ESCAPE FROM A VERIFIED WINDOW BY RELAXATION

A memory level is accepted when its read current lies inside a window. The current then relaxes. This guide derives the fraction of accepted cells found outside the window at a later read. At each line marked PREDICT, cover the text below it and write down your answer before reading on.

1. PREMISES AND NOTATION

Let the target current of a level be I₀. The window runs from I₀ − w to I₀ + w, so w is its half-width. Let X be the current minus I₀ at the moment of the verify read. Let R be the change of the current between the verify read and the later read. The later deviation from the target is

  Y = X + R.

Four premises are used.

(a) X is uniformly distributed from −w to w. Its density is 1/(2w) there and zero elsewhere.

(b) R is Gaussian with mean zero and standard deviation s.

(c) R is independent of X.

(d) s ≪ w. This premise enters in section 5, after a formula without it has been found.

Both reads are taken as noiseless, so X and Y are deviations of the cell itself. The quantity sought is

  F = probability that |Y| > w.

F refers to one later instant. A cell that leaves the window and is back inside at that instant counts as inside.

Two functions carry the calculation. The standard Gaussian density is

  φ(z) = exp(−z²/2) / √(2π),

and its upper tail is

  Q(z) = ∫ φ(u) du, from u = z to ∞.

Differentiation gives two rules:

  φ′(z) = −z φ(z),  Q′(z) = −φ(z).

A bound on the tail will also be needed. For z > 0, each u in the tail satisfies u/z ≥ 1. Hence

  Q(z) < (1/z) ∫ u φ(u) du, from z to ∞, = φ(z)/z.

The last integral follows from the first rule, since uφ(u) is the derivative of −φ(u). Multiplying by z gives

  0 < z Q(z) < φ(z) for z > 0.  (1)

2. A WARM-UP: EVERY CELL AT THE CENTRE

Suppose for a moment that verify left every cell exactly at X = 0.

PREDICT: What fraction would then be outside the window later?

A cell starting at the centre escapes if R > w or R < −w. These events exclude each other and are equally probable by the symmetry of the Gaussian. Each has probability Q(w/s), so

  F_centre = 2 Q(w/s).

Inequality (1) with z = w/s gives

  F_centre < [2s/(w√(2π))] exp(−w²/(2s²)).  (2)

The exponential makes this loss Gaussian-small in w/s.

PREDICT: Does the exponential survive when the cells fill the window uniformly? Think about a cell that was accepted just inside an edge.

A cell at the upper edge itself leaves through that edge whenever R > 0, which has probability 1/2, whatever the value of s. Shrinking s does not make such a cell safe. It reduces the number of cells close enough to the edge to be at risk. The next sections turn this count into a formula.

3. FIX THE STARTING POINT, THEN AVERAGE

Fix X = x with −w ≤ x ≤ w. By premise (c), knowing x does not change the distribution of R.

PREDICT: How far must the current move to leave through each edge?

The distance to the upper edge is w − x, and the distance to the lower edge is w + x. The two exits exclude each other at a single instant, so their probabilities add:

  P(escape | x) = Q((w − x)/s) + Q((w + x)/s).

Premise (a) gives every x the weight 1/(2w). Therefore

  F = (1/(2w)) ∫ [Q((w − x)/s) + Q((w + x)/s)] dx, from −w to w.

The substitution x → −x turns the second term into the first and leaves the range unchanged. The two terms contribute equally:

  F = (1/w) ∫ Q((w − x)/s) dx, from −w to w.

Now measure the distance to the upper edge in units of s:

  z = (w − x)/s,  dx = −s dz.

PREDICT: What are the new limits, and what factor comes out in front?

At x = −w, z = 2w/s. At x = w, z = 0. The minus sign in dx reverses the limits, and the factor s comes out:

  F = (s/w) ∫ Q(z) dz, from 0 to 2w/s.  (3)

The prefactor s/w is already visible. It remains to find the integral, which depends on s and w through its upper limit.

4. INTEGRATE THE TAIL

PREDICT: Q is itself an integral. Which method removes it?

Integrate by parts, with 1 as the factor to be integrated and Q as the factor to be differentiated. Since Q′ = −φ,

  ∫ Q dz = zQ(z) + ∫ zφ(z) dz = zQ(z) − φ(z).

Check by differentiating the right side:

  Q(z) − zφ(z) + zφ(z) = Q(z).

Inequality (1) shows that zQ(z) lies between 0 and φ(z). Both terms of the antiderivative therefore vanish as z → ∞. This permits the definition

  J(b) = ∫ Q(z) dz, from b to ∞, = φ(b) − bQ(b), b ≥ 0.  (4)

At b = 0 the second term is zero, so

  J(0) = φ(0) = 1/√(2π).

The integral in (3) is the whole area J(0) minus the area beyond 2w/s:

  F = (s/w) [1/√(2π) − J(2w/s)].  (5)

Premise (d) has not been used. Equation (5) holds for every positive s and w under premises (a) to (c).

5. USE THE SMALL RATIO

PREDICT: For s ≪ w, which term in (5) can be dropped, and how would you bound the error?

The upper limit 2w/s is the full width of the window in units of s. The term J(2w/s) removes the part of the tail area that lies beyond the opposite edge, where no cells started. From (4), J is positive because it is the integral of a positive function. Also from (4), J(b) < φ(b) for b > 0, because bQ(b) is positive. With b = 2w/s,

  0 < J(2w/s) < exp(−2w²/s²)/√(2π).  (6)

Define

  F₀ = s / (w√(2π)).  (7)

Dividing (5) by F₀ and using (6) gives

  1 − exp(−2w²/s²) < F/F₀ < 1.  (8)

As s/w → 0, the left side tends to 1. Hence

  F ≈ s / (w√(2π)) for s ≪ w.

This is the required result. It approaches the fraction from above, with a relative error smaller than exp(−2w²/s²).

PREDICT: If s is halved at fixed w, what happens to F₀? What happens to the exponential in (2)?

F₀ is halved. In (2), the exponent w²/(2s²) is multiplied by four. The loss from a uniformly filled window is first order in s/w, while the loss from its centre carries a Gaussian factor. Dividing (2) by (7) puts the contrast in one line:

  F_centre/F₀ < 2 exp(−w²/(2s²)).  (9)

The ratio s/w is varied in the plot, which shows F from (5) and F_centre = 2Q(w/s) on a logarithmic vertical scale. The two fractions are comparable when s is as large as w. Towards small s/w, F falls slowly while F_centre drops by orders of magnitude.

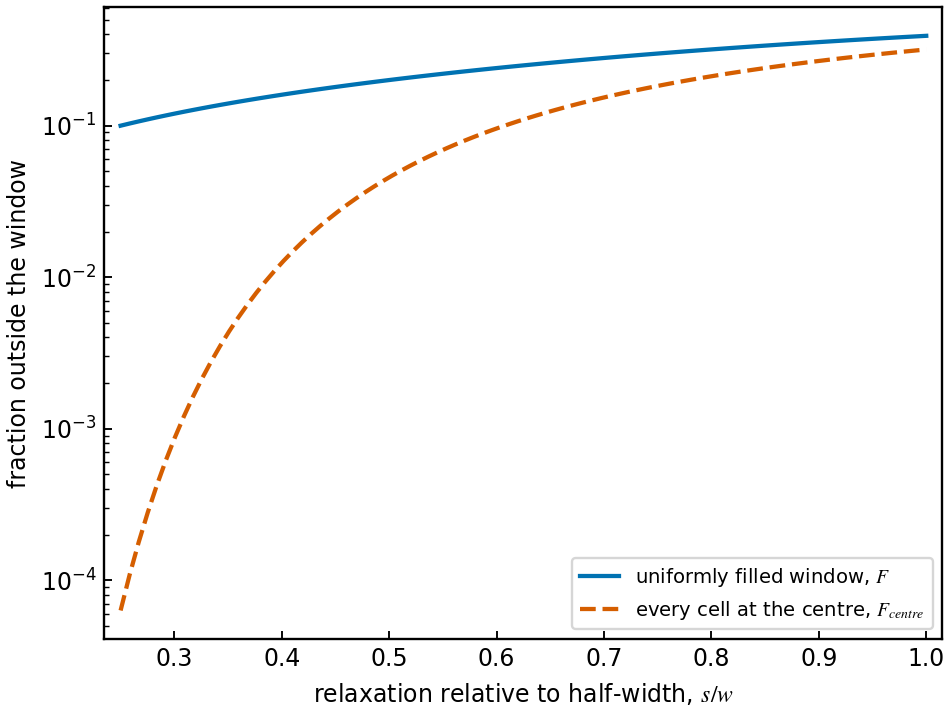

6. A SECOND ROUTE: FIX THE NOISE FIRST

The same answer can be reached by reversing the order of the two averages. This checks the factor √(2π) and shows which property of the noise sets the loss.

Fix R = r, with 0 ≤ r ≤ 2w. By independence, X is still uniform.

PREDICT: What fraction of the window is carried outside by this shift?

The shift moves the whole distribution up by r. The cells with x > w − r leave, and they occupy a length r of a window of length 2w. The fraction is r/(2w). If r > 2w, every cell leaves. A negative r gives the mirror image. In all cases the escaping fraction is min(|r|, 2w)/(2w). Averaging over R gives

  F = E[min(|R|, 2w)] / (2w),  (10)

where E denotes the mean over R.

For the Gaussian of premise (b),

  E|R| = 2 ∫ r exp(−r²/(2s²))/(s√(2π)) dr, from 0 to ∞.

The antiderivative of r exp(−r²/(2s²)) is −s² exp(−r²/(2s²)), so the integral of that product is s². Thus

  E|R| = 2s/√(2π).

Replacing min(|R|, 2w) by |R| in (10) gives E|R|/(2w) = s/(w√(2π)), which is F₀. The replacement can raise the mean but cannot lower it, in agreement with F < F₀ in (8).

PREDICT: Did the step leading to (10) need a Gaussian?

It did not. It used the uniform X and the independence of R. Write R = sZ, where Z has a fixed distribution with finite E|Z|. Then (10) becomes

  F = (s/(2w)) E[min(|Z|, 2w/s)].

As s/w → 0, the minimum rises towards |Z|. By the monotone convergence theorem its mean tends to E|Z|, so

  F/(s/w) → E|Z|/2.

The first power of s/w comes from the uniform filling up to the edges. The Gaussian supplies the coefficient 1/√(2π).

7. WHERE DID THE ESCAPED CELLS START?

Consider cells that are found above the upper edge. Let d = w − x be their starting depth below that edge. Since the starting density is uniform, the density of d among these cells is proportional to the escape probability Q(d/s), for 0 ≤ d ≤ 2w.

PREDICT: Is the mean starting depth set by w or by s?

Put d = sz and let 2w/s → ∞. The mean depth divided by s tends to

  [∫ zQ(z) dz] / [∫ Q(z) dz], both from 0 to ∞.

The denominator is J(0) = 1/√(2π). For the numerator, integrate by parts:

  ∫ zQ dz = [z²Q/2] + (1/2) ∫ z²φ dz.

The bracket vanishes at z = 0. It also vanishes at infinity, since (1) gives z²Q < zφ. The integral of z²φ over the positive half-line is half the unit variance, namely 1/2. The numerator is therefore 1/4, and

  mean starting depth → s√(2π)/4.  (11)

The depth scales with s. The escaping cells come from edge layers whose thickness is set by the noise, and the share of the window taken up by such layers is proportional to s/w.

8. LEAVING THE WINDOW IS NOT YET A MISREAD

A multilevel cell is decoded by comparing its current with decision thresholds. Let the thresholds on either side of a level lie at I₀ − (w + g) and I₀ + (w + g). The guard band g > 0 separates each window edge from the nearest threshold. Define

  M = probability that |Y| > w + g.

PREDICT: Which part of the derivation in section 3 changes?

Each distance to be covered grows by g. The variable becomes z = (w + g − x)/s, which runs from g/s to (2w + g)/s. The prefactor is unchanged:

  M = (s/w) ∫ Q(z) dz, from g/s to (2w + g)/s
   = (s/w) [J(g/s) − J((2w + g)/s)].  (12)

The second J is positive, and J(g/s) < φ(g/s). Therefore

  M < F₀ exp(−g²/(2s²)).  (13)

The guard band restores a Gaussian factor, governed by g/s. With g = 0, equation (12) returns to (5), and the loss is algebraic again.

PREDICT: In an eight-level cell, does each level have two thresholds?

The six inner levels have two thresholds each. The lowest and highest levels have one each, since a move away from the other levels crosses no threshold. By symmetry, crossing one given threshold has probability M/2. If the eight levels are used equally often and share the same w, g and s, the mean misread probability is

  M₈ = [6M + 2(M/2)]/8 = 7M/8.  (14)

The fraction outside the verify window remains F for each of the eight levels, because a window has two edges whether or not a threshold lies beyond them.

9. NUMERICAL ILLUSTRATION: A MODEL TaOx EIGHT-LEVEL CELL AFTER ONE SECOND

Take a model eight-level cell of the TaOx type, read at a fixed voltage one second after programming. All its parameters are assumed, and the results belong to this model:

  spacing of neighbouring targets: 4 µA
  half-width of each verify window: w = 1.2 µA
  standard deviation of the relaxation at one second: s = 0.24 µA
  number of cells, with the eight levels used equally: 10000

The premises (a) to (c) are applied to each level, with the same w and s. Thresholds are placed midway between neighbouring targets.

PREDICT: Estimate the fraction outside the window before reading the next line.

The ratio is s/w = 0.200. Equation (7) gives

  F₀ = 0.200/√(2π) = 0.0798,

or 7.98 % of the cells. The expected number outside their windows is 798. By (8), the relative error of F₀ is below exp(−2w²/s²) = 1.93 × 10⁻²².

Had every cell started at its target, the fraction outside would have been

  F_centre = 2Q(w/s) = 5.73 × 10⁻⁷.

Now halve s. The uniform-window fraction falls to 0.0399, and the centred fraction falls to 1.52 × 10⁻²³.

From (11), the mean starting depth of the escaped cells is 0.150 µA below the edge they crossed, to leading order in s/w.

For misreads, half the target spacing is the distance from a target to a threshold. The guard band is therefore

  g = 2 µA − 1.2 µA = 0.800 µA,

and g/s = 3.33. Equation (12) gives M = 2.24 × 10⁻⁵, and (14) gives a mean misread probability M₈ = 1.96 × 10⁻⁵. The expected number of misread cells is 0.196, against 798 cells outside their verify windows.